Dear colleague,

As a model of a droplet in your venturi throat, I take a sphere in steady potential flow and a point particle with linear drag on its upstream axis. With the release stated below, one dimensionless number decides whether the particle touches the droplet by inertia. Let $x$ be the distance of the particle from the droplet surface, $w=-dx/dt$ its inward speed, $u(x)$ the inward gas speed, and $\tau$ the particle's velocity relaxation time. All speeds are relative to the droplet. I claim two things.

\begin{itemize}
\item In the stagnation-point field $u=ax$, with $a>0$, a particle released at the local gas speed touches the surface in finite time if and only if $a\tau>1/4$.
\item For a spherical droplet of radius $R$ in potential flow of speed $U$, a particle released on the upstream axis with speed $U$, at a distance $x_0>R/3$ from the surface, touches it in finite time if and only if $\tau U/R>1/12$.
\end{itemize}

\section*{Common ground}

The particle is a point with drag proportional to its velocity relative to the gas, and no other force acts. Then
\begin{equation}
\tau\frac{dw}{dt}=u(x)-w,\qquad \tau\ddot x+\dot x+u(x)=0 .
\label{motion}
\end{equation}

For the sphere, the velocity potential is $\Phi=U\left(r+R^3/2r^2\right)\cos\theta$, with $\theta$ measured from the downstream direction. On the upstream axis $\theta=\pi$ and $r=R+x$, so the inward gas speed is
\begin{equation}
u(x)=U\left[1-\frac{1}{(1+y)^3}\right],\qquad y=\frac{x}{R}.
\label{sphere}
\end{equation}
Its slope at the surface is $a=3U/R$. Moreover,
\begin{equation}
ax-u(x)=U\,\frac{y^2(6+8y+3y^2)}{(1+y)^3}\ge 0 .
\label{gap}
\end{equation}

Two facts follow for the sphere as long as the particle has not touched. First, $0<w\le U$, because $w$ starts at $U$ and relaxes towards a gas speed between 0 and $U$. Second, $x$ decreases towards zero. If it tended to a positive limit $x_\infty$, then $w$ would tend to $u(x_\infty)>0$, and $x$ could not settle there. What remains to be decided is whether zero is reached in finite time.

\section*{First derivation: the solution in time}

\textbf{Linear field.} With $u=ax$, equation \eqref{motion} is a damped oscillator. Let the release be at $x_0$ with inward speed $s_0x_0$. For $a\tau<1/4$ put $q=\sqrt{1-4a\tau}/(2\tau)$. The solution is
\begin{equation}
x_h(t)=x_0e^{-t/2\tau}\left[\cosh qt+\frac{1/(2\tau)-s_0}{q}\,\sinh qt\right].
\label{over}
\end{equation}
For $a\tau=1/4$ the bracket becomes $1+[1/(2\tau)-s_0]\,t$. Release at gas speed means $s_0=a\le 1/(4\tau)$. Every term is then non-negative, the first is positive, and $x_h$ never vanishes.

The release speed belongs to the statement. For $a\tau<1/4$, the bracket in \eqref{over} does vanish at a finite time if $s_0>1/(2\tau)+q$, so a particle thrown in fast enough touches even below the threshold.

For $a\tau>1/4$ put $\omega=\sqrt{4a\tau-1}/(2\tau)$. Release at gas speed gives
\begin{equation}
x(t)=x_0e^{-t/2\tau}\left[\cos\omega t+\frac{1-2a\tau}{\sqrt{4a\tau-1}}\,\sin\omega t\right].
\end{equation}
The first zero satisfies $\cos\omega T=1-1/(2a\tau)$ with $0<\omega T<\pi$, so the contact time is
\begin{equation}
T=\frac{2\tau}{\sqrt{4a\tau-1}}\arccos\left(1-\frac{1}{2a\tau}\right).
\label{time}
\end{equation}
It is finite for every $a\tau>1/4$ and diverges as $a\tau$ falls to $1/4$. This proves the first claim.

\textbf{Sphere, at or below the threshold.} Let $a=3U/R$ and $a\tau\le1/4$. Write \eqref{motion} as a linear oscillator driven by the difference \eqref{gap}, $g(x)=ax-u(x)$:
\begin{equation}
\tau\ddot x+\dot x+ax=g(x),\qquad
x(t)=x_h(t)+\int_0^t G(t-t')\,g(x(t'))\,dt' .
\end{equation}
Here $G(t)=e^{-t/2\tau}\sinh(qt)/(q\tau)$, or $G(t)=te^{-t/2\tau}/\tau$ when $a\tau=1/4$. In both cases $G\ge0$. The release has $s_0=U/x_0<3U/R=a$, so $x_h>0$ as before. Up to a supposed first contact $g\ge0$, hence $x\ge x_h>0$ at that moment too. This is a contradiction, and there is no contact.

\textbf{Sphere, above the threshold.} Let $a\tau>1/4$ and suppose that the particle never touches. Substituting $x=ze^{-t/2\tau}$ in \eqref{motion} gives
\begin{equation}
\ddot z+\left[\frac{u(x)}{x\tau}-\frac{1}{4\tau^2}\right]z=0 .
\end{equation}
Choose $b$ with $1/(4\tau)<b<a$. Since $x\to0$ and $u/x\to a$, from some moment on $u/x>b$. The bracket then exceeds $\Omega^2=(4b\tau-1)/(4\tau^2)>0$. By Sturm's comparison theorem $z$ has a zero within a time $\pi/\Omega$, so the particle does touch. The threshold is $3\tau U/R=1/4$, that is
\begin{equation}
\left(\frac{\tau U}{R}\right)_c=\frac{1}{12}.
\label{crit}
\end{equation}

\section*{Second derivation: speed per distance}

Follow the ratio $s=w/x$ instead of the position. From \eqref{motion},
\begin{equation}
\frac{ds}{dt}=s^2-\frac{s}{\tau}+\frac{u(x)}{x\tau},\qquad
x(t)=x_0\exp\left(-\int_0^t s\,dt'\right).
\label{ric}
\end{equation}
With finite $w$, contact means that $s$ becomes infinite.

\textbf{Linear field.} Now $u/x=a$, and $s$ obeys a closed equation,
\begin{equation}
\frac{ds}{dt}=P(s)=\left(s-\frac{1}{2\tau}\right)^2+\frac{4a\tau-1}{4\tau^2},\qquad s(0)=a .
\end{equation}
If $a\tau\le1/4$, $P$ has real zeros, the lower of which is
\begin{equation}
k=\frac{1-\sqrt{1-4a\tau}}{2\tau}=\frac{2a}{1+\sqrt{1-4a\tau}}>a .
\end{equation}
The ratio starts below this fixed point and cannot cross it. Hence $x\ge x_0e^{-kt}>0$ at all times.

If $a\tau>1/4$, $P$ is positive everywhere and $s$ runs to infinity in the time
\begin{equation}
T=\int_a^\infty\frac{ds}{P(s)}
=\frac{2\tau}{\sqrt{4a\tau-1}}\left[\frac{\pi}{2}-\arctan\frac{2a\tau-1}{\sqrt{4a\tau-1}}\right].
\end{equation}
The bracket is an angle between 0 and $\pi$ whose cosine is $1-1/(2a\tau)$, so this is the contact time \eqref{time}. The speed $w$ stays below $ax_0$ or equal to it, so infinite $s$ does mean $x=0$.

The rate of change $\tau^2\,ds/dt=\tau^2P(s)$ in the linear field is plotted against $\tau s$ for fixed $a\tau=$ 0.134, 1/4 and 0.583, with the release at gas speed, $s=a$, marked on each curve. Below the threshold the release lies to the left of the lower zero, which stops the rise of $s$. At $a\tau=1/4$ the two zeros merge, and above it the curve stays positive, so nothing stops $s$.

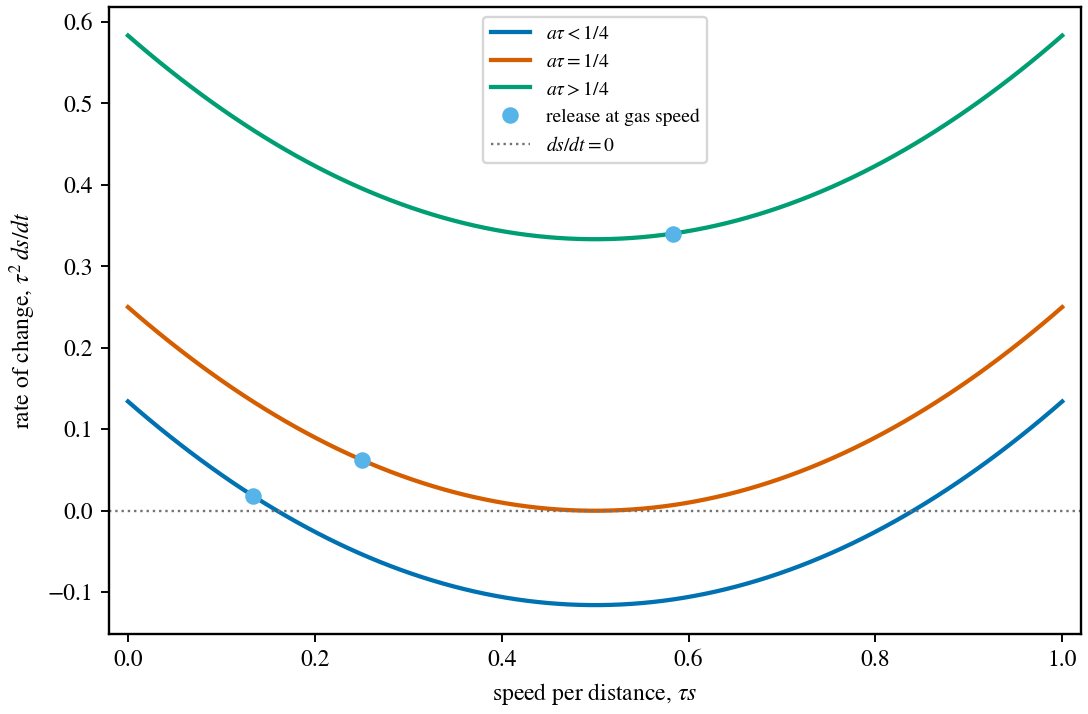

\textbf{Sphere.} Take $a=3U/R$ again. If $a\tau\le1/4$, the release gives $s(0)=U/x_0<a<k$. By \eqref{gap}, $u/x<a$ for $x>0$, so at $s=k$ equation \eqref{ric} gives $ds/dt<P(k)=0$. The ratio therefore cannot rise through $k$, and again $x\ge x_0e^{-kt}>0$.

If $a\tau>1/4$, an untouched particle comes so close that $u/x>b$, with $1/(4\tau)<b<a$. From then on
\begin{equation}
\frac{ds}{dt}>\left(s-\frac{1}{2\tau}\right)^2+\frac{4b\tau-1}{4\tau^2},
\end{equation}
and $s$ becomes infinite within $2\pi\tau/\sqrt{4b\tau-1}$. Since $w\le U$, this is contact. The threshold is \eqref{crit} once more.

\section*{Numbers for a throat}

Take a relative speed of 30 m/s and a droplet radius of 100 \textmu m. For the powder I use a model oxide of assumed density 7 g/cm$^3$, in a gas of assumed viscosity $\mu=$ 0.018 mPa\,s. For a sphere of diameter $d$ and density $\rho$, let the drag coefficient be $3\pi\mu d/C$, with the assumed slip law $C=1+\ell/d$ and an assumed length $\ell=$ 200 nm. Dividing the mass $\pi\rho d^3/6$ by this coefficient gives
\begin{equation}
\tau=\frac{\rho d(d+\ell)}{18\mu},\qquad
d_c=-\frac{\ell}{2}+\sqrt{\frac{\ell^2}{4}+\frac{3\mu R}{2\rho U}} .
\end{equation}
The second formula follows by setting $\tau=R/(12U)$.

The critical relaxation time is 278 ns, and the critical diameter of the model powder is 51.2 nm. A particle of 30 nm has $\tau U/R=$ 0.0447, below $1/12$, and does not touch on the axis. One of 100 nm has $\tau U/R=$ 0.194, above $1/12$, and does. If the larger one is released at gas speed in the linear field with $a=3U/R$, its contact time is 1600 ns.

Droplet size and speed enter $d_c$ through $R/U$. Finer droplets or a higher relative speed therefore lower the critical diameter, while doubling both $R$ and $U$ leaves it unchanged.

\section*{What each route assumes}

Both routes assume a point particle, linear drag with constant $\tau$, no Brownian, electric or gravitational force, and steady potential flow around a rigid sphere. The sphere result concerns the upstream axis and the stated release. In the linear field the normal motion does not depend on the sideways position, so the first claim also holds off the axis.

The first route relies on linearity. It needs superposition, a response function $G$ that is nowhere negative, and Sturm's theorem. In return it gives the full path $x(t)$ in the linear field.

The second route needs no solution for $x(t)$. It relies on the uniqueness of solutions of a first-order equation, on comparing rates of change, and on a bounded particle speed, which turns infinite $s$ into contact. For the sphere, both routes use the same two properties of the gas flow: $u\le ax$ everywhere on the upstream axis, and $u/x\to a$ at the surface.